## Free–free Gaunt factor of a hydrogen plasma: thin target and thick target

### The question and the conventions

An electron of mass $m$ and momentum $p$ passes a fixed nucleus of charge $Ze$, emits one photon of energy $\hbar\omega$ and leaves with momentum $p'$. The motion is nonrelativistic, the photon momentum is neglected, and the Coulomb field is unscreened. Then

$$E=\frac{p^2}{2m},\qquad E'=E-\hbar\omega=\frac{p'^2}{2m},\qquad \beta=\frac{p}{mc},\qquad \beta'=\frac{p'}{mc},\qquad r_e=\frac{\alpha\hbar}{mc}.$$

The Coulomb parameters are $\nu=Z\alpha/\beta$ and $\nu'=Z\alpha/\beta'$. In the Born–Elwert approximation the Gaunt factor is

$$g=\frac{\sqrt3}{\pi}\,f_E\,\ln\frac{p+p'}{p-p'},\qquad f_E=\frac{\nu'}{\nu}\,\frac{1-e^{-2\pi\nu}}{1-e^{-2\pi\nu'}}. \tag{1}$$

The plasma is hydrogen, $Z=1$, with Maxwellian electrons at $kT=$ 1 keV. Radiation from electron–proton collisions is counted, with the protons at rest. Wanted is the thermally averaged Gaunt factor $\bar g$ at $\hbar\omega=$ 1 keV, defined as the emission divided by the emission for $g=1$ in the correct cross section. With $u=\hbar\omega/kT$ and $y=E'/kT$, the electron energy is $E=(u+y)kT$.

### A wrong attempt

**The following argument is wrong, and so is its answer.**

"Kramers' law says that electrons of energy $E$ radiate a spectrum proportional to $E-\hbar\omega$. The Gaunt factor multiplies Kramers' law. With the constant fixed at the soft end of the spectrum, the cross section is

$$\omega\frac{d\sigma}{d\omega}=\frac{16\pi}{3\sqrt3}\,\frac{Z^2\alpha r_e^2}{\beta^2}\left(1-\frac{\hbar\omega}{E}\right)g. \tag{2}$$

The Maxwell distribution in energy is proportional to $\sqrt E\,e^{-E/kT}$, the speed to $\sqrt E$, and $\beta^{-2}$ to $1/E$. Their product leaves $e^{-E/kT}$. Since $1-\hbar\omega/E=y/(u+y)$, the average is

$$\bar g_{\rm wrong}=\int_0^\infty e^{-y}\,\frac{y}{u+y}\,g\,dy. \tag{3}$$

At $u=1$ this gives $\bar g_{\rm wrong}=$ 0.460."

### The symptom

If (2) is the cross section of a single collision, it must reproduce the law from which the attempt started. Let an electron of initial energy $E_0$ stop in a thick target with $n$ nuclei per volume. Let its energy fall along the path $s$ as $dE/ds=-K/E$ with constant $K>0$, and let no photon be reabsorbed. The energy radiated per unit photon energy is

$$I(\omega)=n\int_{\hbar\omega}^{E_0}\frac{E}{K}\;\omega\frac{d\sigma}{d\omega}\,dE . \tag{4}$$

For $g=1$, equation (2) has the form $(A/E)(1-\hbar\omega/E)$ with a constant $A$. Inserted in (4) it yields

$$I=\frac{nA}{K}\left[E_0-\hbar\omega-\hbar\omega\ln\frac{E_0}{\hbar\omega}\right].$$

This is not proportional to $E_0-\hbar\omega$. At $\hbar\omega=E_0/2$ the bracket equals 0.153 $E_0$, whereas the linear law demands $E_0/2$. The attempt contradicts its own premise.

### The faulty line

The fault is the factor $1-\hbar\omega/E$ in (2). Without it, $\omega\,d\sigma/d\omega=A/E$ for $\hbar\omega<E$, and (4) gives

$$I=\frac{nA}{K}\,(E_0-\hbar\omega).$$

The linear decline is thus a sum over all energies through which a stopping electron passes. Each energy contributes a flat spectrum that ends at its own $E$. The law for $I$ belongs to the thick target, and the cross section belongs to the thin one. In the plasma the sum over energies is made by the Maxwell distribution, so inserting the thick-target law adds a second sum over energies that does not belong there.

### The mended derivation

**Born cross section.** The electron has charge $-e$ and couples to the radiation field through $(e/m)\,\mathbf A\cdot\mathbf p$. In second-order perturbation theory the photon leaves either before or after the Coulomb scattering. The energy denominators are $-\hbar\omega$ and $+\hbar\omega$. With $\mathbf q=\mathbf p'-\mathbf p$, the two terms add to the Coulomb matrix element multiplied by

$$\frac{e}{m}\sqrt{\frac{\hbar}{2\varepsilon_0\omega\mathcal V}}\;\frac{\mathbf e\cdot\mathbf q}{\hbar\omega},$$

where $\mathcal V$ is the normalisation volume and $\mathbf e$ the polarisation vector, taken real. The square is multiplied by the photon density of states $\mathcal V\omega^2d\omega\,d\Omega/(2\pi c)^3$. The sum over polarisations and the integral over directions give $8\pi q^2/3$. The photon factor becomes

$$dw=\frac{e^2q^2}{6\pi^2\varepsilon_0\hbar m^2c^3}\,\frac{d\omega}{\omega}=\frac{2\alpha}{3\pi}\,\frac{q^2}{m^2c^2}\,\frac{d\omega}{\omega}.$$

The Coulomb scattering itself contributes $(p'/p)(2mZ\alpha\hbar c/q^2)^2\,d\Omega'$ in the Born approximation. One angular integral remains:

$$\int\frac{d\Omega'}{q^2}=2\pi\int_{-1}^{1}\frac{dx}{p^2+p'^2-2pp'x}=\frac{2\pi}{pp'}\ln\frac{p+p'}{p-p'} .$$

The product of these factors is

$$\omega\frac{d\sigma_B}{d\omega}=\frac{16}{3}\,\frac{Z^2\alpha r_e^2}{\beta^2}\,\ln\frac{p+p'}{p-p'} . \tag{5}$$

**Elwert factor.** An attractive Coulomb wave has at the nucleus the density

$$S(\nu)=\frac{2\pi\nu}{1-e^{-2\pi\nu}}$$

relative to a plane wave of the same asymptotic density. Elwert's approximation, adopted here as a premise, multiplies (5) by $f_E=S(\nu')/S(\nu)$, which is the factor in (1). Because $S$ increases with $\nu$ and $\nu'>\nu$, the factor exceeds 1. At the tip of the spectrum, $p'\to0$, the logarithm tends to $2p'/p$ and $f_E$ to $(p/p')(1-e^{-2\pi\nu})$. Hence

$$g\to\frac{2\sqrt3}{\pi}\left(1-e^{-2\pi\nu}\right)\qquad(\hbar\omega\to E).$$

The thin-target spectrum ends with a finite step, whereas (2) makes it vanish.

**Kramers limit.** Let $\nu\gg1$ and $E/\nu\ll\hbar\omega\ll E$. The electron then moves classically, and the relevant part of its orbit is close to a parabola. With $\kappa=Z\alpha\hbar c$ and semi-latus rectum $P$,

$$X=\frac P2(1-\eta^2),\qquad Y=P\eta,\qquad t=\frac12\sqrt{\frac{mP^3}{\kappa}}\left(\eta+\frac{\eta^3}{3}\right).$$

Put $a=\tfrac12\omega\sqrt{mP^3/\kappa}$. The Fourier integrals of the velocity components $\dot X$ and $\dot Y$ over time have the magnitudes

$$\frac{2P}{\sqrt3}K_{2/3}\!\left(\frac{2a}{3}\right),\qquad \frac{2P}{\sqrt3}K_{1/3}\!\left(\frac{2a}{3}\right),$$

where $K_{1/3}$ and $K_{2/3}$ are modified Bessel functions. By Larmor's formula the energy radiated per unit $\omega$ is $2\alpha\hbar\omega^2/(3\pi c^2)$ times the sum of their squares. For impact parameter $b$ and incident speed $v=\beta c$, $P=mv^2b^2/\kappa$, so $2\pi b\,db=\pi\kappa\,dP/(mv^2)$. Integration over $P$, with $s=2a/3$, and division by $\hbar$ give

$$\omega\frac{d\sigma_K}{d\omega}=\frac{16}{3}\,\frac{Z^2\alpha r_e^2}{\beta^2}\int_0^\infty s\left[K_{1/3}^2(s)+K_{2/3}^2(s)\right]ds=\frac{16\pi}{3\sqrt3}\,\frac{Z^2\alpha r_e^2}{\beta^2}. \tag{6}$$

The logarithm of (5) is replaced by $\pi/\sqrt3$. By convention, (6) is continued up to $\hbar\omega=E$ and serves as the reference cross section for the Gaunt factor. The mended form of (2) is therefore

$$\omega\frac{d\sigma}{d\omega}=\frac{16\pi}{3\sqrt3}\,\frac{Z^2\alpha r_e^2}{\beta^2}\,g . \tag{7}$$

With $g$ from (1), this is the Born cross section (5) times $f_E$.

**Thermal average.** The weights are those of the attempt, and the spurious factor is gone:

$$\bar g=\int_0^\infty e^{-y}\,g\,dy. \tag{8}$$

The ingredients of $g$ in the scaled variables are

$$\ln\frac{p+p'}{p-p'}=2\,\mathrm{arsinh}\sqrt{\frac yu},\qquad \nu=\frac{\nu_T}{\sqrt{u+y}},\qquad \nu'=\frac{\nu_T}{\sqrt y},\qquad \nu_T=\alpha\sqrt{\frac{mc^2}{2kT}} .$$

For $f_E=1$, integration by parts gives the Born average

$$\bar g_B=\frac{\sqrt3}{\pi}\,e^{u/2}K_0\!\left(\frac u2\right).$$

### The size of the error

At $kT=$ 1 keV the Coulomb parameter is $\nu_T=$ 0.117. An electron that emits a photon of energy $\hbar\omega$ has $E\ge\hbar\omega$, hence $\nu\le\nu_T/\sqrt u$. At $\hbar\omega=$ 1 keV this bound is $\nu_T$ itself. The premise $\nu\gg1$ of the Kramers limit is not met, and (1) is used in (8) instead of $g=1$.

The Born average at $u=1$ is $\bar g_B=$ 0.840. The Elwert factor raises it to

$$\bar g=0.990.$$

The attempt gave 0.460. It is too small by a factor of 2.15, which means that 53.6 % of the emission at this photon energy is missing. The same integrals at two further photon energies show how the error depends on $\hbar\omega$:

| $\hbar\omega$ (keV) | $\bar g$ from (8) | $\bar g_{\rm wrong}$ from (3) | ratio $\bar g/\bar g_{\rm wrong}$ |
|---|---|---|---|
| 0.3 | 1.43 | 0.990 | 1.45 |
| 1 | 0.990 | 0.460 | 2.15 |
| 3 | 0.666 | 0.172 | 3.87 |

The sign of the error follows from (3): the spurious factor $y/(u+y)$ is smaller than 1 for every electron energy. For these three photon energies the ratio grows with $\hbar\omega$, so the slip also distorts the shape of the spectrum. At a given temperature the emission is proportional to $e^{-u}$ times the average, so from the lowest to the highest of these photon energies the wrong spectrum falls more steeply than the mended one at the same $kT$. For (3) to reproduce the mended ratio of the emissions at these two photon energies, $kT$ must be raised from 1 keV to a value below 2 keV. A temperature read from the slope of the true spectrum by means of (3) would thus be too high.

The thermally averaged Gaunt factor is plotted against the photon energy $\hbar\omega$ at fixed $kT=$ 1 keV, once from (8) and once from the wrong average (3). Both axes are logarithmic, so the vertical distance between the curves represents the ratio $\bar g/\bar g_{\rm wrong}$. The curves move apart towards high photon energies, where the wrong average falls much more steeply.

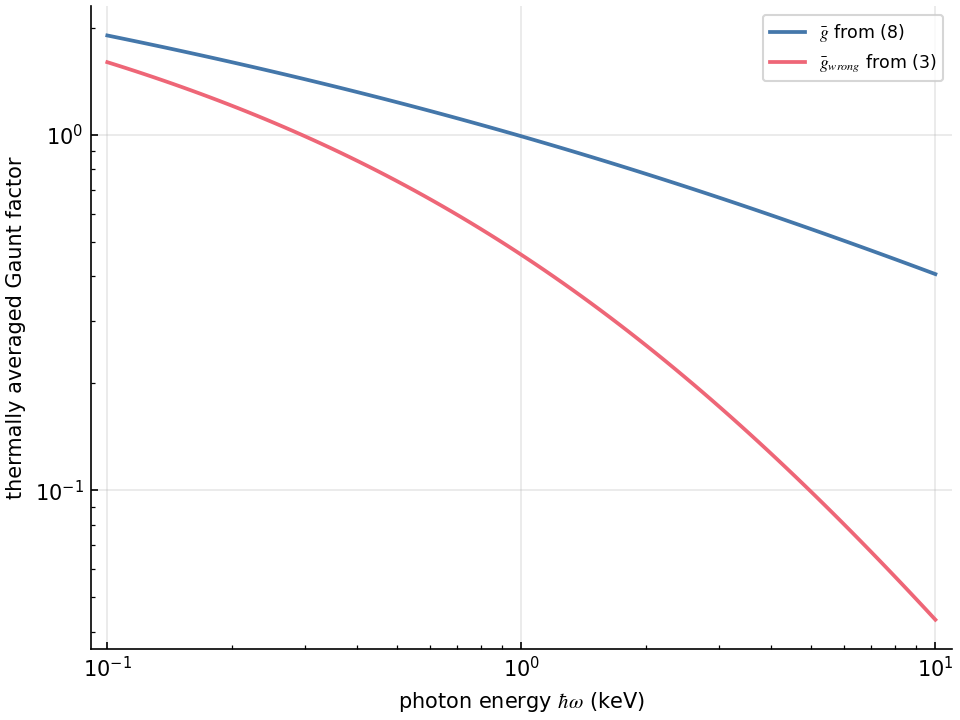

